## Wulff shape of a Ge seed: response to the facet rates

A Ge crystal grows from an oxide window treated as a point. Its surface advances along the outward unit normal $\mathbf n$ at a continuous rate $F(\mathbf n)>0$, independent of position and time.

### Shape

The crystal is the set $\phi\le0$, where $\phi$ is the viscosity solution of

$$\phi_t+H(\nabla\phi)=0,\qquad H(\mathbf p)=|\mathbf p|\,F(\mathbf p/|\mathbf p|),\qquad \phi(\mathbf x,0)=|\mathbf x|.$$

The initial function is convex and Lipschitz, so Hopf's formula applies. Its Legendre transform vanishes for $|\mathbf p|\le1$ and is infinite elsewhere, giving

$$\phi=\max_{|\mathbf p|\le1}\,[\mathbf x\cdot\mathbf p-tH(\mathbf p)]=\max\Big\{0,\ \max_{\mathbf n}\,[\mathbf x\cdot\mathbf n-F(\mathbf n)t]\Big\}.$$

The crystal is therefore the intersection of the half-spaces $\mathbf x\cdot\mathbf n\le F(\mathbf n)t$. An orientation whose plane lies outside the intersection of the others is absent.

Take $F$ with cubic symmetry and the oxide as a reflecting boundary on the (001) plane $z=0$, leaving the upper half of this shape. The assumed model rates are $v_{100}$ = 1.0 nm/s, $v_{111}$ = 0.8 nm/s and $v_{110}$ = 1.2 nm/s. All other orientations are assumed fast enough to stay absent. The results describe this model.

With $A=v_{100}t$ and $B=\sqrt3\,v_{111}t$, the {100} planes bound the cube $|x|,|y|,|z|\le A$ and the {111} planes the octahedron $|x|+|y|+|z|\le B$. The octahedron reaches $B/\sqrt2$ along ⟨110⟩, so {110} is absent while $v_{110}>\sqrt{3/2}\,v_{111}$.

The height is $h=\min(A,B)$. For $B\le2A$, the cube removes disjoint corner pyramids of volume $\tfrac23(B-h)^3$ from the half-octahedron: one whole and four halves. The edge of the square top facet and the crystal volume are

$$L=\sqrt2\,(B-h),\qquad V=\tfrac23\left[B^3-3(B-h)^3\right].$$

### Question

At $t$ = 500 s, $A$ = 500 nm, $B$ = 693 nm and $V$ = 2.07 × 10⁸ nm³. With $\delta$ = 10 %, how do $h$, $L$ and $V$ respond if growth is repeated with

1. $v_{100}$ higher by $\delta$,
2. $v_{111}$ higher by $\delta$,
3. $v_{100}$ doubled,
4. $v_{110}$ lower by $\delta$?

### Reasoning

1. The top rises by the fraction $\delta$ into a narrowing pyramid, so $L$ shrinks by $A\delta/(B-A)$ = 25.9 %. To first order, the added volume is the total {100} area $S$ (one whole square of area $L^2$ and four halves) times the displacement $A\delta$. Thus $\Delta V/V\approx w\delta$ = 5.38 %, where $w=AS/V$.
2. The top plane stays put while the slopes move outward: $h$ is unchanged and $L$ grows by $B\delta/(B-A)$ = 35.9 %. Scaling both rates together scales $V$ cubically, so $\Delta V/V\approx(3-w)\delta$ = 24.6 %.
3. The {100} facets vanish once $v_{100}$ reaches $\sqrt3\,v_{111}$, an increase of 38.6 %. The height gain saturates at that percentage, and the volume gains the removed pyramids, $2(B-A)^3/V$ = 6.91 %.
4. The lowered rate, 1.08 nm/s, still exceeds the threshold of 0.980 nm/s, so nothing changes.

### Calculation

Every case satisfies $B\le2A$ and keeps {110} absent, so the formulas for $h$, $L$ and $V$ apply.

| Case | $h$ (nm) | $L$ (nm) | $\Delta V/V$ (%) |
|---|---|---|---|
| Reference | 500 | 273 | 0 |
| 1 | 550 | 202 | +4.10 |
| 2 | 500 | 371 | +24.9 |
| 3 | 693 | 0 | +6.91 |
| 4 | 500 | 273 | 0 |

The volume gain in case 1 falls below its first-order estimate because the {100} facets shrink as their rate rises. Since they then vanish, doubling $v_{100}$ adds less volume than raising $v_{111}$ by $\delta$.

The fractional increase $\delta$ of $v_{100}$ is varied continuously in the plot of the volume gain, with $v_{111}$ = 0.8 nm/s and $t$ = 500 s held fixed. The full result bends away from the first-order line $w\delta$ and levels off at 6.91 % once the {100} facets vanish, at an increase of 38.6 %. It stays well below the 24.9 % gained in case 2 by raising $v_{111}$ only 10 %.

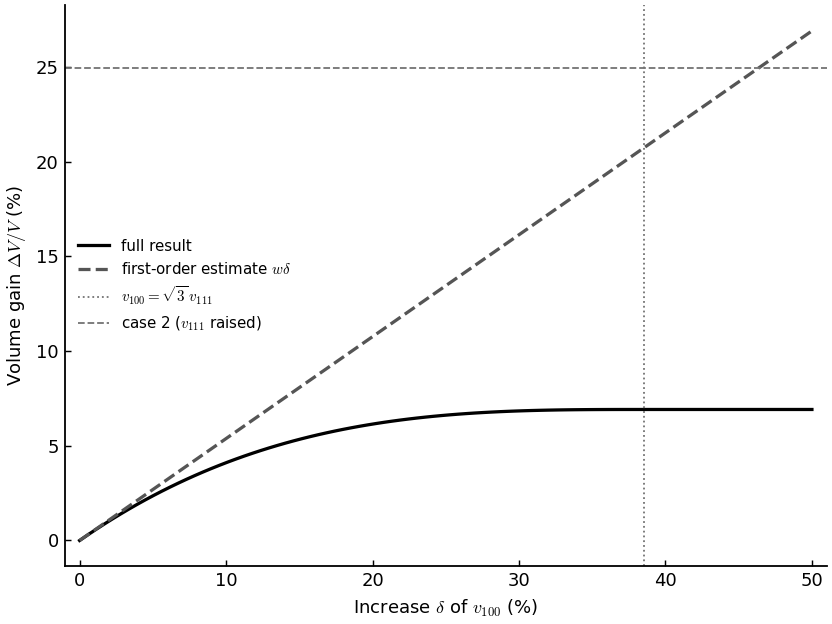

